**Question.** Two touching glassy silica spheres, each 10 nm in diameter, spend 0.5 s at 1800 K in a burner. How do the relative neck radius $x/a$ and the neck radius $x$ respond if I change diameter, temperature or residence time?

**Model.** I assume a surface energy $\gamma$ = 0.3 J/m², a viscosity $\eta_0$ = 5 × 10⁸ Pa s at $T_0$ = 1800 K, and an activation energy $E$ = 5.5 eV in

$$\eta(T)=\eta_0\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

All results below are those of this model glass. I hold $\gamma$ fixed, start from point contact, and let the released surface energy go entirely into viscous dissipation.

**Neck law.** Let $a$ be the initial sphere radius. I describe the pair as two truncated spheres of radius $R$ with $x=R\sin\theta$. Volume conservation gives $R=a$ up to corrections of order $\theta^4$, so for small $\theta$:

- The free surface is $S=8\pi a^2-2\pi a^2\theta^2$, which releases the power $4\pi a^2\gamma\,\theta\dot\theta$.
- The distance from a sphere's centre to the neck plane is $a(1-\theta^2/2)$, so the axial compression rate is $\dot\varepsilon=\theta\dot\theta$.

I take the flow as uniform and incompressible, with strain rates $(-\dot\varepsilon,\dot\varepsilon/2,\dot\varepsilon/2)$. It dissipates $3\eta\dot\varepsilon^2$ per volume, or $8\pi a^3\eta\dot\varepsilon^2$ in both spheres. Equating the powers gives $\theta\dot\theta=\gamma/(2\eta a)$, and with $x/a=\theta$ to leading order,

$$\left(\frac{x}{a}\right)^2=\frac{\gamma t}{\eta a}=\frac{t}{\tau},\qquad \tau=\frac{\eta a}{\gamma}.$$

Here $\tau$ is 8.33 s before any change.

**Prediction by reasoning.**

- **A: diameter doubled to 20 nm.** Since $x/a\propto a^{-1/2}$ but $x\propto a^{1/2}$, the relative neck shrinks by $\sqrt2$ while the neck itself widens by $\sqrt2$.
- **B: temperature raised to 1850 K.** The glass softens, so both measures grow. Linearising the exponent in $\Delta T=T-T_0$ gives the factor $\exp[E\Delta T/(2k_BT_0^2)]$ = 1.64. This is an overestimate, because the true exponent has $T_0T$ in place of $T_0^2$.
- **C: residence time halved to 0.25 s.** Both measures fall by $\sqrt2$.
- **D: A and B together.** The neck $x$ grows for two reasons. For $x/a$ the effects compete, and softening wins if $\eta$ falls by more than a factor of 2.

**Calculation.** I insert each case into the neck law:

| Case | $x/a$ | $x$ (nm) | $x/a$ relative to start |
|---|---|---|---|
| Start | 0.245 | 1.22 | 1 |
| A | 0.173 | 1.73 | 0.707 |
| B | 0.396 | 1.98 | 1.61 |
| C | 0.173 | 0.866 | 0.707 |
| D | 0.280 | 2.80 | 1.14 |

To settle D, I ask which temperature $T_c$ just offsets the doubled diameter. Setting $\eta(T_c)=\eta_0/2$ gives

$$\frac1{T_c}=\frac1{T_0}-\frac{k_B\ln2}{E},$$

so $T_c$ = 1836 K, a rise of 35.9 K. The temperature in D lies above $T_c$, so softening wins and $x/a$ increases despite the larger spheres.

Compared with spheres of 10 nm diameter, those of 20 nm have the smaller $x/a$ at every temperature plotted, with the residence time held at 0.5 s and $\gamma$ at 0.3 J/m². Both curves rise with temperature, and the one for the larger spheres crosses the starting value of the smaller ones at $T_c$.

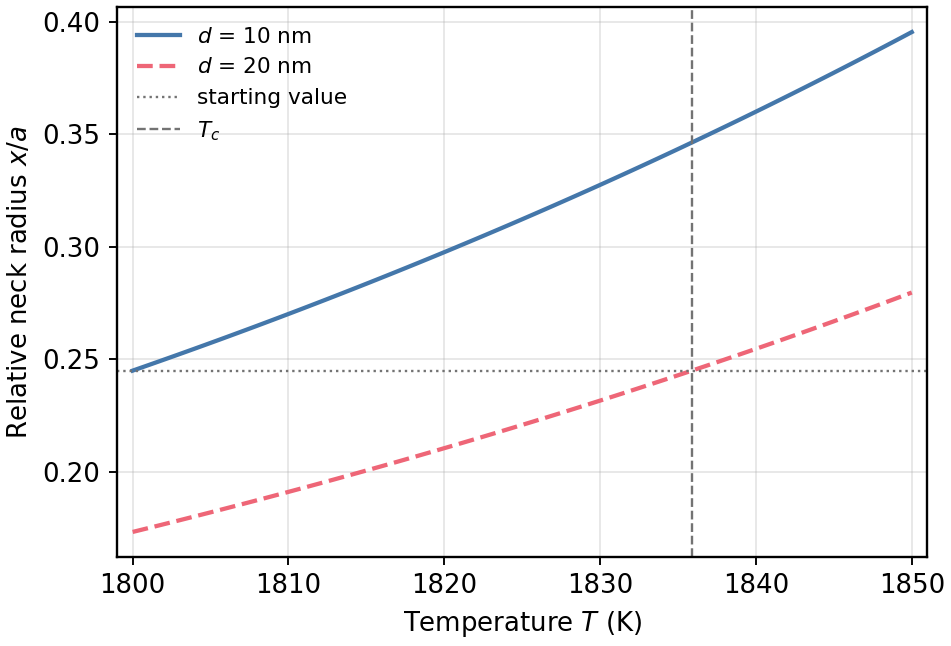

